# Electronic thermal conductivity from transport integrals

Electrons in a temperature gradient carry heat even when no net electric current flows. For a conductor described by a transport function $\Sigma(E)$, the three coefficients of electrical and electronic heat transport are

$$\sigma=e^2K_0,\qquad S=\frac{K_1}{qTK_0},\qquad \kappa_e=\frac1T\left(K_2-\frac{K_1^2}{K_0}\right),$$

with

$$K_n=\int w(E)\,(E-\mu)^n\,dE,\qquad w(E)=\Sigma(E)\left(-\frac{\partial f}{\partial E}\right).$$

This page derives the result twice. Route A solves the linearised Boltzmann equation in the presence of gradients. Route B uses the current noise of the conductor in equilibrium. After a comparison of their premises, the formulas are applied to a transport function that is constant in a narrow energy window and zero outside it.

## Conventions

- $E$ is the total energy of an electron state, including its electrostatic potential energy $U$. The charge is $q=-e$, with $e>0$.
- $\mu$ is the electrochemical potential, measured on the same scale as $E$. The Fermi function is $f=1/(e^{(E-\mu)/k_BT}+1)$.
- All gradients and currents point along $x$, a principal axis of the conductor. A prime on $\mu$, $T$ or $U$ means $d/dx$.
- $j_N$ and $j_E$ are the particle and energy current densities. The heat current density is $j_q=j_E-\mu j_N$, because $T\,dS_{\rm ent}=dE_{\rm tot}-\mu\,dN$ at fixed volume.
- The transport function is a sum over states $s$, each labelled by wave vector and spin, in a volume $V$:

$$\Sigma(E)=\frac1V\sum_s v_s^2\,\tau(E)\,\delta(E-E_s).$$

Here $v_s$ is the velocity along $x$ and $\tau(E)$ a relaxation time. The bands satisfy $E(-\mathbf k)=E(\mathbf k)$, so $v$ is odd in $\mathbf k$.

The coefficients are defined by measurement conditions:

- $\sigma$ is the electric current density $qj_N$ divided by $-\mu'/q$, at $T'=0$.
- $S$ is $(-\mu'/q)/T'$, at $j_N=0$.
- $\kappa_e$ is $-j_q/T'$, at $j_N=0$.
- $\kappa_0$ is $-j_q/T'$, at $\mu'=0$.

The condition for $\kappa_0$ is a vanishing *electrochemical* gradient. It differs from a vanishing electrostatic field, $U'=0$, whenever the chemical part $\mu-U$ varies along $x$.

## Route A: the linearised Boltzmann equation

### A1. The equation

Let $F$ be the actual occupation of a state at position $x$, and $f$ the Fermi function with the local $\mu(x)$ and $T(x)$. With $E=\varepsilon(\mathbf k)+U(x)$ and $\hbar v=\partial\varepsilon/\partial k_x$, the steady-state equation in the relaxation-time form is

$$v\frac{\partial F}{\partial x}-\frac{U'}{\hbar}\frac{\partial F}{\partial k_x}=-\frac{F-f}{\tau}.$$

Write $F=f+\delta f$. The deviation $\delta f$ is of first order in the gradients. On the left, its $x$-derivative and the product of $U'$ with its $k_x$-derivative are of second order, so to first order the left side acts on $f$ alone.

### A2. The driving term

The function $f$ depends on $x$ and $k_x$ through $(E-\mu)/k_BT$. The streaming operator gives zero when it acts on $E$:

$$v\,U'-\frac{U'}{\hbar}\,\hbar v=0.$$

The electric force therefore enters through $\mu'$ and has no separate term. What remains is the variation of $f$ with $\mu$ and $T$. From

$$\frac{\partial f}{\partial\mu}=-\frac{\partial f}{\partial E},\qquad \frac{\partial f}{\partial T}=\frac{E-\mu}{T}\left(-\frac{\partial f}{\partial E}\right)$$

the left side becomes

$$v\left(-\frac{\partial f}{\partial E}\right)\left[\mu'+\frac{E-\mu}{T}T'\right].$$

Hence

$$\delta f=-\tau v\left(-\frac{\partial f}{\partial E}\right)\left[\mu'+\frac{E-\mu}{T}T'\right].$$

A rising $\mu$ pushes particles towards smaller $x$. A rising $T$ does the same for states above $\mu$ and the opposite for states below it.

This $\delta f$ is odd in $\mathbf k$. It adds neither particles nor energy to the local density, so the $\mu$ and $T$ in $f$ are consistent with the densities of $F$.

### A3. The currents

The local Fermi function is even in $\mathbf k$ and carries no current. The currents come from $\delta f$:

$$j_N=\frac1V\sum_s v_s\,\delta f_s,\qquad j_q=\frac1V\sum_s(E_s-\mu)\,v_s\,\delta f_s.$$

Each sum contains $v_s^2\tau$, which the definition of $\Sigma$ turns into an energy integral:

$$j_N=-K_0\,\mu'-\frac{K_1}{T}\,T',$$

$$j_q=-K_1\,\mu'-\frac{K_2}{T}\,T'.$$

### A4. Reading off the coefficients

**Conductivity.** At $T'=0$ the electric current density is $qj_N=-qK_0\mu'=q^2K_0(-\mu'/q)$. Since $q^2=e^2$, this gives $\sigma=e^2K_0$.

**Thermopower.** For $K_0>0$, the condition $j_N=0$ requires

$$\mu'=-\frac{K_1}{K_0T}\,T'.$$

Division by $-qT'$ gives $S=K_1/(qTK_0)$. For electrons moving on average above $\mu$, $K_1>0$ and $S$ is negative.

**Heat conduction without current.** Insert this $\mu'$ into $j_q$:

$$j_q=\frac{K_1^2}{K_0T}\,T'-\frac{K_2}{T}\,T'=-\frac1T\left(K_2-\frac{K_1^2}{K_0}\right)T'.$$

The factor multiplying $-T'$ is $\kappa_e$.

**Heat conduction without electrochemical gradient.** At $\mu'=0$ the second current equation gives $\kappa_0=K_2/T$. Because

$$\sigma S^2T=e^2K_0\,\frac{K_1^2}{e^2T^2K_0^2}\,T=\frac{K_1^2}{K_0T},$$

the two thermal conductivities are related by

$$\kappa_0=\kappa_e+\sigma S^2T.$$

## Route B: equilibrium noise and an uncorrelated heat current

This route starts again from the definitions. It needs no solution for the occupation in a gradient.

### B1. Currents and forces

The entropy produced per volume and time is $j_E(1/T)'-j_N(\mu/T)'$. Substituting $j_E=j_q+\mu j_N$ cancels the terms containing $\mu(1/T)'$ and leaves

$$j_NX_N+j_qX_q,\qquad X_N=-\frac{\mu'}{T},\qquad X_q=-\frac{T'}{T^2}.$$

For currents and forces paired in this way, the Green–Kubo theorem of linear response states $j_a=\sum_b\Lambda_{ab}X_b$ with

$$\Lambda_{ab}=\frac1{Vk_B}\int_0^\infty\langle J_a(t)J_b(0)\rangle\,dt.$$

The average is taken in equilibrium, with the volume made large before the upper time limit. The total currents are

$$J_N=\sum_sv_sn_s,\qquad J_q=\sum_s(E_s-\mu)v_sn_s,$$

where $n_s$ is 0 or 1. They are treated as classical random variables.

### B2. How long a current fluctuation lives

Collisions are elastic and randomise direction. At a rate $1/\tau(E)$, an electron attempts a jump to a state drawn uniformly from the $M$ states of its own energy shell. The jump succeeds if the target is empty. The net flow from $s$ to $s'$ is then

$$\frac{n_s(1-n_{s'})-n_{s'}(1-n_s)}{M\tau}=\frac{n_s-n_{s'}}{M\tau}.$$

The products cancel, so Pauli blocking leaves the equation for the mean occupations linear:

$$\frac{d\langle n_s\rangle}{dt}=-\frac{\langle n_s\rangle-\bar n}{\tau},$$

where $\bar n$ is the mean over the shell. Multiply by $v_s$ and sum over the shell. The term with $\bar n$ vanishes because velocities occur in opposite pairs. The mean current of each shell thus decays as $e^{-t/\tau(E)}$ from any initial set of occupations.

### B3. How large the fluctuation is

In the grand canonical ensemble of independent electrons, different occupations are uncorrelated and each has the variance

$$f(1-f)=k_BT\left(-\frac{\partial f}{\partial E}\right).$$

The mean currents vanish. Consider two currents $J_a=\sum_s a(E_s)v_sn_s$ and $J_b=\sum_s b(E_s)v_sn_s$. Their correlation is

$$\langle J_a(t)J_b(0)\rangle=\sum_s a\,b\,v_s^2\,e^{-t/\tau}\,k_BT\left(-\frac{\partial f}{\partial E}\right).$$

The time integral replaces the exponential by $\tau$, and therefore

$$\Lambda_{ab}=T\int w(E)\,a(E)\,b(E)\,dE.$$

### B4. Removing the correlation

Choose a constant energy $c$ and define a new heat current $j_*=j_q-c\,j_N$. The entropy production keeps its form:

$$j_qX_q+j_NX_N=j_*X_q+j_N\,(X_N+cX_q).$$

The theorem therefore applies to $j_*$ and $j_N$ with forces $X_q$ and $X_N+cX_q$. The energy factor belonging to $j_*$ is $E-\mu-c$. Its cross coefficient with the particle current is

$$T\int w(E)\,(E-\mu-c)\,dE=T(K_1-cK_0).$$

It vanishes for $c=K_1/K_0$. With the weighted average $\langle A\rangle_w=\int wA\,dE/K_0$, this choice is

$$c=\bar E-\mu,\qquad\bar E=\langle E\rangle_w.$$

The two transport processes are now decoupled:

$$j_N=TK_0\,(X_N+cX_q),\qquad j_*=X_q\,T\int w(E)\,(E-\bar E)^2\,dE.$$

### B5. Reading off the coefficients

At $T'=0$ the first equation reads $j_N=-K_0\mu'$, hence $\sigma=q^2K_0=e^2K_0$.

At zero particle current, $X_N+cX_q=0$, or $\mu'=-cT'/T$. Hence $S=c/(qT)=K_1/(qTK_0)$.

Also at zero particle current, $j_q=j_*$. With $X_q=-T'/T^2$,

$$\kappa_e=\frac1T\int w(E)\,(E-\bar E)^2\,dE.$$

Expanding the square about $\mu$ gives

$$K_2-2cK_1+c^2K_0=K_2-\frac{K_1^2}{K_0},$$

the same expression as in Route A.

At $\mu'=0$ we have $j_N=TK_0cX_q$. The heat current $j_*+c\,j_N$ then has the additional part $c^2K_0TX_q$, which contributes $c^2K_0/T=\sigma S^2T$ to $\kappa_0$. This part is the average energy $\bar E-\mu$ carried along by a net particle flow. Opening the circuit stops it.

## The Lorenz ratio is a variance

Define $L=\kappa_e/(\sigma T)$. Both routes give

$$L=\frac{\langle(E-\bar E)^2\rangle_w}{e^2T^2}.$$

For $\Sigma\ge0$ this cannot be negative. A constant factor in $\Sigma$ cancels; the shape of $w$ remains. Two consequences help when checking a calculation.

**Flat transport function.** If $\Sigma$ is the same at all energies, $w$ is proportional to $-\partial f/\partial E$, whose variance is $\pi^2(k_BT)^2/3$. Then $L=L_{\rm flat}=(\pi^2/3)(k_B/e)^2$, which is 2.44 × 10⁻⁸ V²/K².

**Upper bound.** For any reference energy $E_r$,

$$\langle(E-E_r)^2\rangle_w=\langle(E-\bar E)^2\rangle_w+(\bar E-E_r)^2.$$

The variance is thus the smallest mean square deviation. If $\Sigma$ vanishes outside a window of width $W$, put $E_r$ at its centre. No energy in the window is farther away than $W/2$, so $L\le W^2/(4e^2T^2)$ at every ratio $W/k_BT$.

## What each route assumes

Both routes assume independent electrons in bands with $E(-\mathbf k)=E(\mathbf k)$, a relaxation time that depends on energy alone, and a response linear in the gradients. Both take the scatterers to be in equilibrium with no drift of their own. Heat carried by the lattice is not part of $\kappa_e$.

| | Route A | Route B |
|---|---|---|
| Starting point | Boltzmann equation in a gradient | Green–Kubo theorem in equilibrium |
| State considered | local Fermi function plus a small deviation | grand canonical occupations |
| Role of $\tau$ | the deviation relaxes at rate $1/\tau$ | elastic jumps randomise direction at rate $1/\tau$ |
| Source of $-\partial f/\partial E$ | variation of $f$ with $\mu$ and $T$ | variance of the occupation |
| Zero current | elimination of $\mu'$ | removal of a correlation |

Route A postulates its collision term. Route B postulates a jump process and derives the decay from it. Both routes use a local $\mu$ and $T$; Route B also requires the classical form of the current correlation function.

## A narrow boxcar transport function

### A model that produces the boxcar

Consider a model film of parallel one-dimensional channels, with one channel per cross-section $A$. Each has the band

$$E=E_0-\frac W2\cos(ka),$$

where $a$ is the lattice period. The band width is $W$. Let the mean free path $\lambda=|v|\tau$ be the same at all band energies.

At each energy inside the band there are two wave vectors and two spins. Their density of states per channel length is $2/(\pi\hbar|v|)$. Multiplication by $v^2\tau=|v|\lambda$ removes the velocity, and

$$\Sigma(E)=\Sigma_0=\frac{4\lambda}{hA}\quad\text{for }|E-E_0|<\frac W2,$$

with $\Sigma=0$ outside. This is a boxcar of width $W$.

### The limit $W\ll k_BT$

Let $x=(E-\mu)/k_BT$ and $g(x)=1/[4\cosh^2(x/2)]$, so that $-\partial f/\partial E=g/k_BT$. The logarithmic slope is

$$\frac{g'(x)}{g(x)}=-\tanh\frac x2,$$

which has magnitude below 1. Across the box, $\ln g$ therefore changes by less than $W/k_BT$. In the limit $W/k_BT\to0$ the weight becomes uniform, and its variance is

$$\frac1W\int_{-W/2}^{W/2}u^2\,du=\frac{W^2}{12}.$$

This gives the leading result

$$L=\frac{W^2}{12e^2T^2},\qquad\kappa_e=\frac{\sigma W^2}{12e^2T}.$$

This $L$ does not depend on where the box lies relative to $\mu$.

### The first correction

Let $x_0=(E_0-\mu)/k_BT$, $t=\tanh(x_0/2)$ and $\eta=W/(2k_BT)$. Around the centre, with $y=x-x_0$,

$$g\propto1+\alpha y+\beta y^2+\dots,\qquad\alpha=-t,\qquad\beta=\frac{3t^2-1}4.$$

Averaging over $-\eta<y<\eta$ gives, to order $\eta^4$,

$$\langle y^2\rangle_w-\langle y\rangle_w^2=\frac{\eta^2}3+\left(\frac\beta5-\frac\beta9-\frac{\alpha^2}9\right)\eta^4.$$

The bracket equals $(4\beta-5\alpha^2)/45=-(1+2t^2)/45$. Therefore

$$L=\frac{W^2}{12e^2T^2}\left[1-\frac{1+2t^2}{60}\left(\frac W{k_BT}\right)^2+\dots\right].$$

The first correction lowers $L$ for every position of the box.

### Worked example

Take $T$ = 300 K. The model parameters are assumed: $W$ = 5 meV, $E_0-\mu$ = 60 meV, $\lambda$ = 10 nm and $A$ = 1 nm². The thermal energy is 25.9 meV, so $W/k_BT$ = 0.193. Integration over the box with the full $g(x)$ gives:

| Quantity | Model value |
|---|---|
| $\sigma$ | 2.44 × 10⁴ S/m |
| $S$ | −2.00 × 10⁻⁴ V/K |
| $\kappa_e$ | 1.69 × 10⁻⁴ W/(m K) |
| $\kappa_0$ | 0.293 W/(m K) |
| $L$ from the integrals | 2.311 × 10⁻¹¹ V²/K² |
| $W^2/(12e^2T^2)$ | 2.315 × 10⁻¹¹ V²/K² |

The correction term in the bracket is 0.00146, which accounts for the difference between the last two rows. The ratio $L/L_{\rm flat}$ is 9.46 × 10⁻⁴.

The two thermal conductivities differ by the factor $\kappa_0/\kappa_e$ = 1730. In the narrow limit this factor is

$$\frac{\kappa_0}{\kappa_e}=1+\frac{12(E_0-\mu)^2}{W^2}.$$

Each electron in the box carries nearly the same energy relative to $\mu$. With $\mu'=0$ there is a net particle flow, and that common energy is transported. With the circuit open, opposite particle flows balance and the common energy cancels. The energy differences within the box are left to carry heat.

The width dependence shows the same distinction. At fixed $\Sigma_0$, $T$ and $E_0-\mu$, the narrow limit has $K_0=\Sigma_0W/[4k_BT\cosh^2(x_0/2)]$, and so

$$\kappa_e=\frac{\Sigma_0W^3}{48\,k_BT^2\cosh^2(x_0/2)}.$$

Halving the width halves $\sigma$ but divides $\kappa_e$ by 8.

As the band narrows, $\kappa_e$ falls far more steeply than $\kappa_0$ and joins the line of the cubic law, while in a wide band the two conductivities merge and the cubic law lies too high. Both conductivities are plotted against $W$ from the full integrals over the box, with $T$ = 300 K, $E_0-\mu$ = 60 meV and the $\Sigma_0$ of the worked example held fixed.

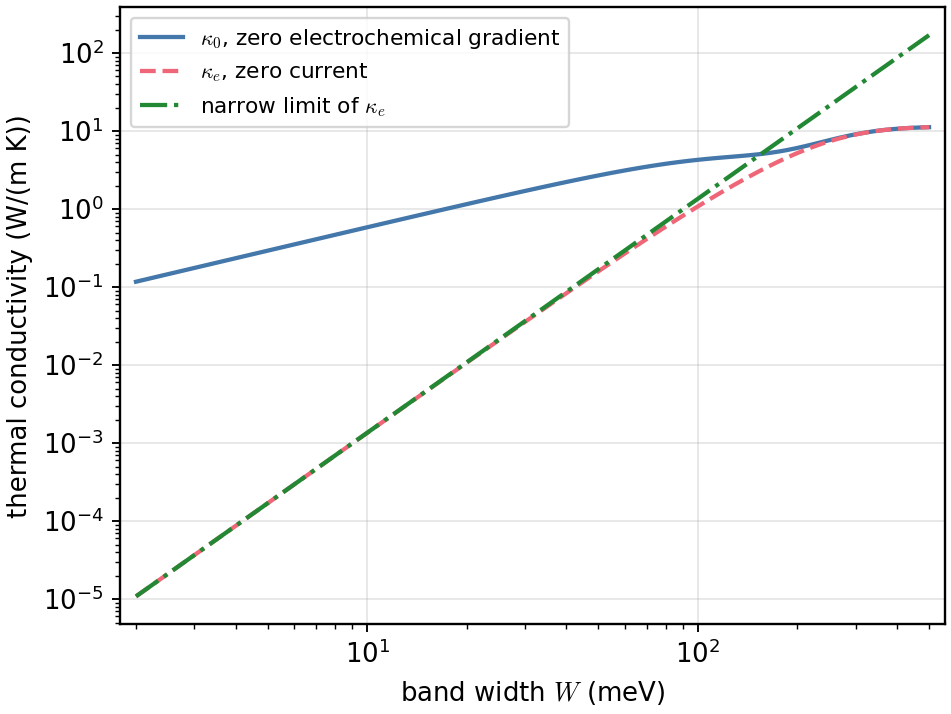

